# Choosing a d-shell filling for a large, isolated moment

Suppose free ions with an open $d$ shell are to be deflected by a weak, non-uniform magnetic field. Two things are wanted: the largest possible magnetic moment in the lowest level, and a next level high enough to stay nearly empty. Let the gas have $k_BT=0.3\,\zeta$, where $\zeta$ is the spin-orbit constant of one $d$ electron, and require a gap of at least $4k_BT=1.2\,\zeta$. Which filling should be used?

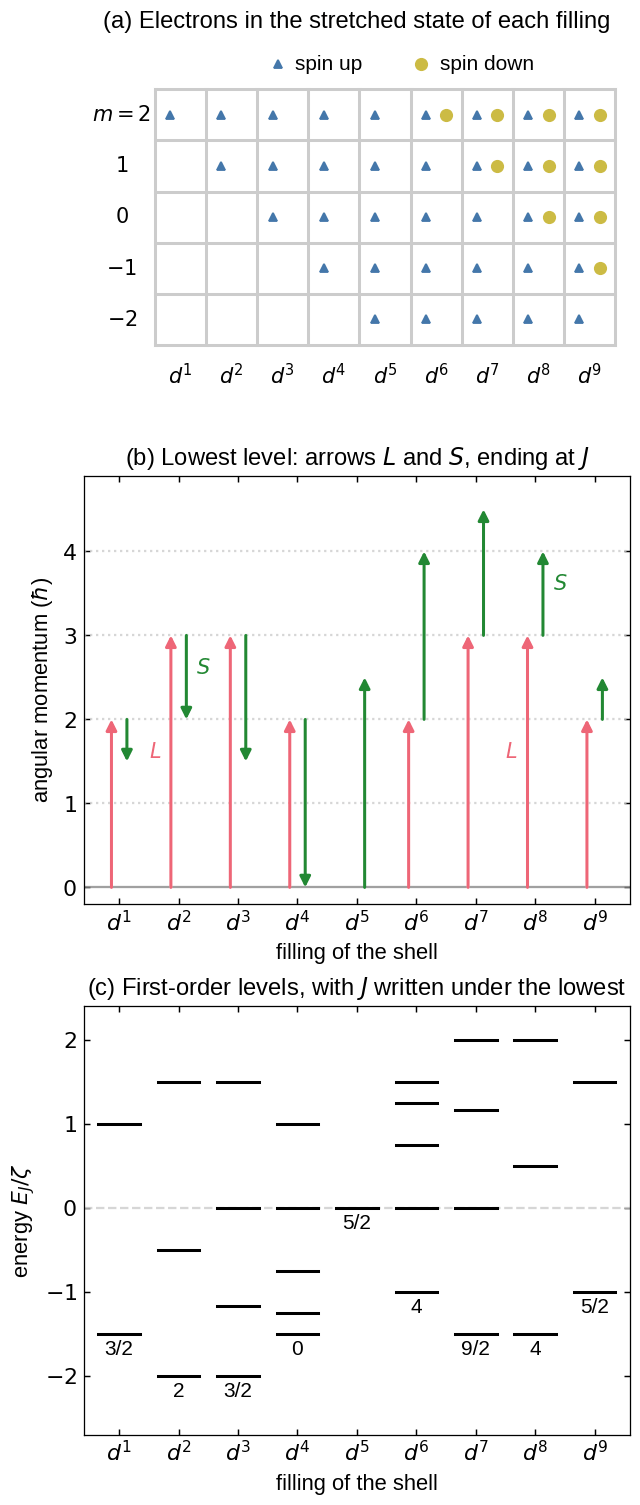

The figure follows the ground term given by Hund's rules, with spin-orbit coupling taken to first order. Begin with the arrows in panel (b). Spin counts double in magnetism, so where the orbital arrow $L$ and the spin arrow $S$ both point up, the largest moment along the field is

$$\mu = (L+2S)\,\mu_B .$$

Left of half filling the green arrow points down, and the moment of the lowest level never exceeds $\tfrac43\mu_B$. The candidates therefore lie at $d^5$ and beyond. Add the pink length to twice the green length in each of these columns: two neighbours, $d^6$ and $d^7$, share the highest total, $6\,\mu_B$.

Panel (c) breaks the tie. In each of the two columns, compare the step from the lowest bar to the next with the required $1.2\,\zeta$. Only $d^7$ passes.

The arrows also explain why. Beyond half filling, the coupling within the term is $-(\zeta/2S)\,\mathbf L\cdot\mathbf S$, and the first step above the lowest level is

$$\Delta=\frac{\zeta}{2S}(L+S)=\frac{\zeta}{2}\left(1+\frac{L}{S}\right).$$

The gap depends on the *ratio* of the arrows, the moment on their weighted sum. Going from $d^6$ to $d^7$ exchanges half a unit of spin for a whole unit of orbital angular momentum. The moment stays the same, while the gap grows. For ions of equal charge in the same row of the periodic table, $\zeta$ also rises with nuclear charge, which favours $d^7$ further.

Now tighten the requirement to $1.8\,\zeta$. Panel (c) rules out $d^7$, and the next column, $d^8$, passes with $5\,\mu_B$. But look back at the lone green arrow of $d^5$: it gives the same moment, and its column in panel (c) holds a single bar. With no orbital moment there is no multiplet to populate, and the nearest excited levels belong to other terms, separated by Coulomb repulsion. For the stricter purpose, $d^5$ is the better choice.

These choices hold for free ions. In a crystal, the surrounding atoms can largely suppress the orbital moment, and with it the advantage of $d^7$.